# Marker position inside a growing compound layer: Cu$_6$Sn$_5$ between Cu and Sn

## Problem and premises

I want the position of inert markers, placed at the original contact of pure A and pure B, after a layer of a line compound has grown between the two. The compound has mole fractions $N_A$ and $N_B=1-N_A$. For Cu$_6$Sn$_5$ I take A = Cu and B = Sn, so $N_A=6/11$ and $N_B=5/11$.

The $x$ axis points from A to B. The markers divide the layer thickness $L$ into a part $L_A$ next to A and a part $L_B$ next to B. With $D_A^*$ and $D_B^*$ the tracer diffusivities in the compound, the statement to be derived is

$$\frac{L_A}{L_B}=\frac{N_A D_B^*}{N_B D_A^*}. \tag{1}$$

I take the couple to be solid, planar, isothermal and free of stress. One compound forms, starting from zero thickness at $t=0$. The end phases stay pure and carry no diffusion flux. The markers move with the lattice around them. Vacancies are in local equilibrium, lattice sites are created or removed without forming voids, and I leave the vacant fraction out of $c$, the constant number of moles of atoms per unit volume of the compound.

I measure the fluxes $J_i$ relative to the local lattice and adopt the transport law

$$J_i=-\frac{c\,n_i D_i^*}{RT}\,\frac{\partial\mu_i}{\partial x},\qquad i=A,B. \tag{2}$$

Here $R$ is the gas constant, $T$ the temperature, $\mu_i$ the chemical potential and $n_i$ the local mole fraction, which equals $N_i$ in a line compound. Each species responds to its own potential gradient with mobility $D_i^*/RT$; this is what I mean by dropping the vacancy-wind terms. Both $D_i^*$ are constants. Local equilibrium at fixed temperature and pressure gives the Gibbs–Duhem relation

$$n_A\,d\mu_A+n_B\,d\mu_B=0. \tag{3}$$

I set $\mu_i=0$ in each pure element and write the Gibbs energy of formation of the compound, per mole of atoms, as $-G$, with $G>0$ and $g=G/RT$. In the line compound $N_A\mu_A+N_B\mu_B=-G$. With equilibrium at both interfaces, the potentials there are

$$(\mu_A,\mu_B)=\left(0,-\frac{G}{N_B}\right)\ \text{at A},\qquad (\mu_A,\mu_B)=\left(-\frac{G}{N_A},0\right)\ \text{at B}. \tag{4}$$

## Route 1: counting atoms in the frame of the lattice

Here I hold the composition fixed at $N_A$, $N_B$ and ask how much new compound is laid down at each face of the layer.

**Ratio of the fluxes.** By (3), the products $N_A\,\partial\mu_A/\partial x$ and $N_B\,\partial\mu_B/\partial x$ are equal and opposite. These are the products that appear in (2), so the mole fractions drop out of the flux ratio:

$$\frac{J_B}{J_A}=-\frac{D_B^*}{D_A^*}. \tag{5}$$

A moves toward B, so $J_A>0$ and $J_B<0$.

**The layer is rigid.** Let $v$ be the lattice velocity in any frame that translates along $x$. The concentrations $cN_i$ are constant, so conservation of each species reads

$$\frac{\partial J_i}{\partial x}+cN_i\,\frac{\partial v}{\partial x}=0.$$

Eliminating $\partial v/\partial x$ between the two equations shows that $N_AJ_B-N_BJ_A$ is independent of $x$. By (5) this combination is a nonzero constant times $J_A$. Hence $J_A$ and $J_B$ are each uniform, and $\partial v/\partial x=0$. No net lattice is created or removed inside the layer, which moves as one body with the markers embedded in it. I put the origin on the markers, so that the interfaces are at $-L_A$ and $+L_B$.

**Balance at the two faces.** No B enters pure A. The flux of B measured relative to the moving A interface must therefore vanish. That interface has velocity $-\dot L_A$, which gives $J_B+cN_B\dot L_A=0$. In the same way no A enters pure B, and the B interface has velocity $+\dot L_B$, which gives $J_A-cN_A\dot L_B=0$. Thus

$$\dot L_A=-\frac{J_B}{cN_B},\qquad \dot L_B=\frac{J_A}{cN_A}. \tag{6}$$

The part on the A side is built by the B atoms that have crossed the marker plane, each mole of them making $1/N_B$ moles of atoms of compound. The part on the B side is built by the A atoms that have crossed the other way.

**The ratio.** Dividing the two rates and using (5),

$$\frac{\dot L_A}{\dot L_B}=\frac{N_A}{N_B}\left(-\frac{J_B}{J_A}\right)=\frac{N_AD_B^*}{N_BD_A^*}. \tag{7}$$

The right side is constant and both parts start from zero, so integration in time gives (1).

**The thickness.** Since the fluxes are uniform, I can integrate (2) across the layer between the values (4). This gives $J_A=cgD_A^*/L$ and $J_B=-cgD_B^*/L$, and (6) becomes

$$\dot L_A=\frac{gD_B^*}{N_BL},\qquad \dot L_B=\frac{gD_A^*}{N_AL}.$$

I define $D_m=N_AD_B^*+N_BD_A^*$. The sum of the two rates is $L\dot L=gD_m/(N_AN_B)$, so

$$L^2=\frac{2gD_m\,t}{N_AN_B},\qquad L_A=\frac{N_AD_B^*}{D_m}\,L,\qquad L_B=\frac{N_BD_A^*}{D_m}\,L. \tag{8}$$

## Route 2: a moving-boundary problem in the frame of the couple

Now I give the compound a finite range of composition, solve for interdiffusion with two moving boundaries, follow a marker through the resulting flow, and close the range at the end. I use none of (5) to (8).

Let $n(x,t)$ be the mole fraction of B. It runs from $n_1$ at the A interface to $n_2=n_1+\delta$ at the B interface, with $N_B$ between them. For this route I give all three phases the same $c$. The two ends of the couple are then at rest relative to each other, and I fix $x=0$ at the original contact in their frame.

**Drift and interdiffusion.** I define the thermodynamic factor $\Phi=(n/RT)\,d\mu_B/dn$ and take it to be positive. By (3) the same factor serves for A, and (2) turns into

$$J_A=cD_A^*\Phi\,\frac{\partial n}{\partial x},\qquad J_B=-cD_B^*\Phi\,\frac{\partial n}{\partial x}.$$

With uniform $c$, the total flux of atoms $J_A+J_B+cv$ is the same at every $x$, across the interfaces too. It is zero in the end phases, so the lattice drifts with velocity

$$v=(D_B^*-D_A^*)\,\Phi\,\frac{\partial n}{\partial x}. \tag{9}$$

The flux of B in this frame is $J_B+cnv=-c\tilde D\,\partial n/\partial x$, and conservation of B gives

$$\frac{\partial n}{\partial t}=\frac{\partial}{\partial x}\left(\tilde D\,\frac{\partial n}{\partial x}\right),\qquad \tilde D=\left[(1-n)D_B^*+nD_A^*\right]\Phi. \tag{10}$$

**Similarity form.** The initial step contains no length, so I seek $n$ as a function of $\lambda=x/\sqrt t$, with the interfaces at $\lambda_1$ and $\lambda_2$. With a prime for $d/d\lambda$ and $q=\tilde D\,n'$, equation (10) becomes

$$q'=-\tfrac12\lambda\,n'. \tag{11}$$

At each interface, the velocity times the jump in composition equals the jump in the flux of B divided by $c$. The composition jumps from 0 to $n_1$ at the first and from $n_2$ to 1 at the second, so

$$\lambda_1=-\frac{2q(\lambda_1)}{n_1},\qquad \lambda_2=\frac{2q(\lambda_2)}{1-n_2}. \tag{12}$$

A marker obeys $dx_K/dt=v$ with $x_K(0)=0$. Inserting $x_K=\lambda_K\sqrt t$ in (9), and writing $n_K=n(\lambda_K)$, I find

$$\lambda_K=\frac{2\,(D_B^*-D_A^*)\,q(\lambda_K)}{(1-n_K)D_B^*+n_KD_A^*}. \tag{13}$$

The thermodynamic factor has cancelled between $v$ and $\tilde D$.

**Closing the range.** Equation (11) can be written $q'=-\lambda q/(2\tilde D)$, so $q$ keeps one sign. That sign is positive because $n$ rises from $n_1$ to $n_2$, and (12) then gives $\lambda_1<0<\lambda_2$. Inside the layer $|\lambda|\le\lambda_2-\lambda_1$. Integrating (11) and using (12), I can bound the variation of $q$:

$$q_{\max}-q_{\min}\le\frac{\delta}{2}(\lambda_2-\lambda_1)\le\delta\left(\frac1{n_1}+\frac1{1-n_2}\right)q_{\max}.$$

As $\delta\to0$ the relative variation vanishes, so $q$ becomes a constant, while $n_1$, $n_2$ and $n_K$ tend to $N_B$. With $D_m=N_AD_B^*+N_BD_A^*$ as before, the three planes are at

$$\lambda_1=-\frac{2q}{N_B},\qquad \lambda_K=\frac{2q\,(D_B^*-D_A^*)}{D_m},\qquad \lambda_2=\frac{2q}{N_A}. \tag{14}$$

**The ratio.** Because $N_A+N_B=1$, I have $D_m+N_B(D_B^*-D_A^*)=D_B^*$ and $D_m-N_A(D_B^*-D_A^*)=D_A^*$. The distances from the marker to the two interfaces are therefore

$$L_A=(\lambda_K-\lambda_1)\sqrt t=\frac{2q\sqrt t\,D_B^*}{N_BD_m},\qquad L_B=(\lambda_2-\lambda_K)\sqrt t=\frac{2q\sqrt t\,D_A^*}{N_AD_m}.$$

Their quotient is (1).

**The thickness and the marker shift.** The definition of $q$ gives $q\,(\lambda_2-\lambda_1)=\int\tilde D\,dn$. I close the range at fixed $G$, so that by (4) $\int\Phi\,dn=\int n\,d\mu_B/RT$ tends to $g$, and $\int\tilde D\,dn$ tends to $gD_m$. From (14), $\lambda_2-\lambda_1=2q/(N_AN_B)$. Eliminating $q$ gives $L^2=2gD_mt/(N_AN_B)$, which agrees with (8). Equation (14) also gives the displacement of the markers relative to the ends of the couple:

$$x_K=N_AN_B\,\frac{D_B^*-D_A^*}{D_m}\,L. \tag{15}$$

They move toward the end made of the faster species.

## A model Cu$_6$Sn$_5$ layer at 150 °C

With Cu$_6$Sn$_5$ as the sole layer, (1) reads

$$\frac{L_{\mathrm{Cu}}}{L_{\mathrm{Sn}}}=\frac65\,\frac{D_{\mathrm{Sn}}^*}{D_{\mathrm{Cu}}^*}.$$

Equal tracer diffusivities leave the markers at rest by (15), yet put them 6/11 of the way across the layer from the Cu side. Markers at the middle of the layer require $D_{\mathrm{Sn}}^*/D_{\mathrm{Cu}}^*=5/6$. As $D_{\mathrm{Cu}}^*/D_{\mathrm{Sn}}^*\to0$ they approach the Sn interface, and in the opposite limit the Cu interface.

For numbers I assume $D_{\mathrm{Cu}}^*$ = 10⁻¹⁷ m²/s, $D_{\mathrm{Sn}}^*$ = 2 × 10⁻¹⁷ m²/s and $G$ = 7 kJ per mole of atoms. These are model parameters, and the values that follow belong to the model. At 150 °C they give $g$ = 1.99. After 4 × 10⁵ s, equation (8) gives a layer of 9.96 µm, with 7.03 µm on the Cu side of the markers and 2.93 µm on the Sn side. The ratio is 2.40. With equal $c$ in the three phases, (15) gives a marker shift of 1.60 µm toward the Sn end.

A single S-shaped rise carries the markers from near the Cu interface to near the Sn interface when $L_{\mathrm{Cu}}/L$ from (8), which depends on neither $G$ nor $t$, is plotted against $D_{\mathrm{Sn}}^*/D_{\mathrm{Cu}}^*$ on a logarithmic axis. With equal $c$ in the three phases the original contact lies at 6/11, and the height of the curve above that level is the relative shift $x_K/L$, which changes sign at equal diffusivities. The model layer, with a diffusivity ratio of 2.0, has $L_{\mathrm{Cu}}/L$ = 0.706.

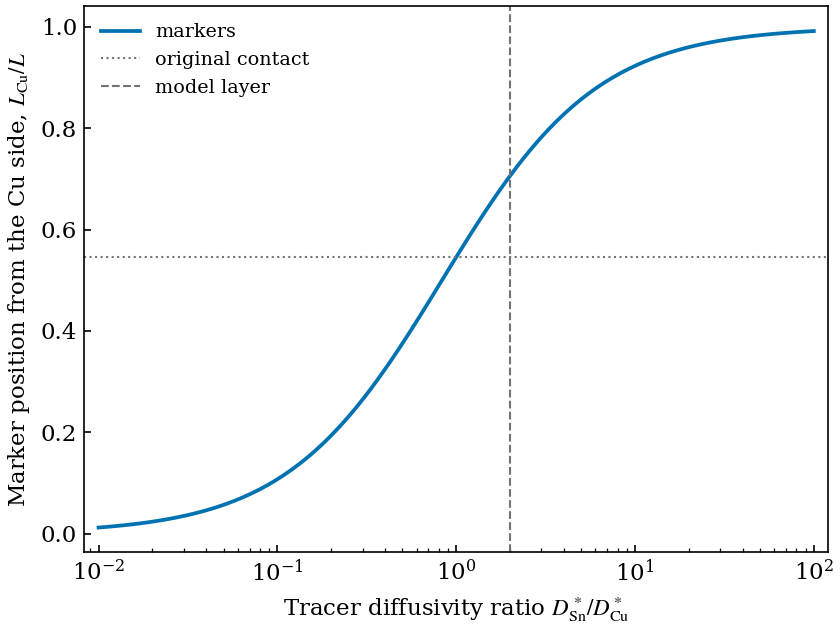

To follow the limit in Route 2 numerically, I solve a case with finite $\delta$. I assume a range centred on $N_B$ and a $\Phi(n)$ that makes $\tilde D$ constant. With $z=\lambda/(2\sqrt{\tilde D})$ and a constant $b$, equation (11) is solved by

$$n=n_1+\sqrt\pi\,b\,(\operatorname{erf}z-\operatorname{erf}z_1),\qquad q=\sqrt{\tilde D}\,b\,e^{-z^2}.$$

Conditions (12) become $n_1z_1=-b\,e^{-z_1^2}$ and $(1-n_2)z_2=b\,e^{-z_2^2}$. Together with $n(z_2)=n_2$ they fix $b$, $z_1$ and $z_2$. Equation (13) then fixes $z_K$, and $L_{\mathrm{Cu}}/L_{\mathrm{Sn}}=(z_K-z_1)/(z_2-z_K)$.

| Assumed range $\delta$ | $L_{\mathrm{Cu}}/L_{\mathrm{Sn}}$ | Shortfall from (1), % |
|---|---|---|
| 0.1 | 2.324 | 3.2 |
| 0.01 | 2.392 | 0.32 |
| 0.001 | 2.399 | 0.032 |

In this model the ratio approaches the line-compound value from below as the range closes.

## What each route assumes

**Route 1** assumes a fixed composition from the outset. To reach (7) it uses local equilibrium inside the layer, through (3), and a ratio $D_B^*/D_A^*$ that is constant in space and time. That constancy is what makes the layer rigid. The densities of pure A and pure B do not enter, so the result allows a change of volume on reaction, provided the end phases move freely. The interface values (4) enter the thickness law (8) but not the ratio. Equation (1) therefore still holds if slow interface reactions take up part of the driving force and growth is not parabolic. If the markers start inside a layer that already exists, (7) gives the same ratio for the increments of $L_A$ and $L_B$.

**Route 2** assumes a finite composition range with positive $\Phi$, which is then closed at fixed $G$. The shape of $\Phi(n)$ drops out. The route also assumes the same $c$ in all three phases, interface compositions that are constant in time, and a self-similar profile growing from zero thickness. It is thus restricted to diffusion-controlled, parabolic growth. In return it locates the markers relative to the ends of the couple, and through (11) to (13) it covers a compound of finite range.

**Both routes** assume a single planar layer, markers that follow the lattice, no voids or stress, and end phases that stay pure. The last premise and the single layer fix the balances (6) and (12): each atom that crosses the layer is used to make this same compound at the far face. A second compound, or an end phase that dissolves the arriving species, would add a term to those balances.

Both also rest on the transport law (2), so their agreement does not test it. To see what it contributes, I replace it by $J_i=-\sum_jM_{ij}\,\partial\mu_j/\partial x$ with constant, symmetric coefficients $M_{ij}$. Equation (3) still makes the flux ratio constant, so the layer is still rigid and (6) still applies. When both parts of the layer grow,

$$\frac{L_A}{L_B}=\frac{N_A}{N_B}\,\frac{N_AM_{BB}-N_BM_{AB}}{N_BM_{AA}-N_AM_{AB}}.$$

Setting $M_{AB}=0$ and $M_{ii}=cN_iD_i^*/RT$ returns (1). The marker position thus measures the ratio of the two lattice-frame fluxes by conservation of atoms, and reading that ratio as $D_B^*/D_A^*$ is the step that requires dropping the vacancy-wind terms.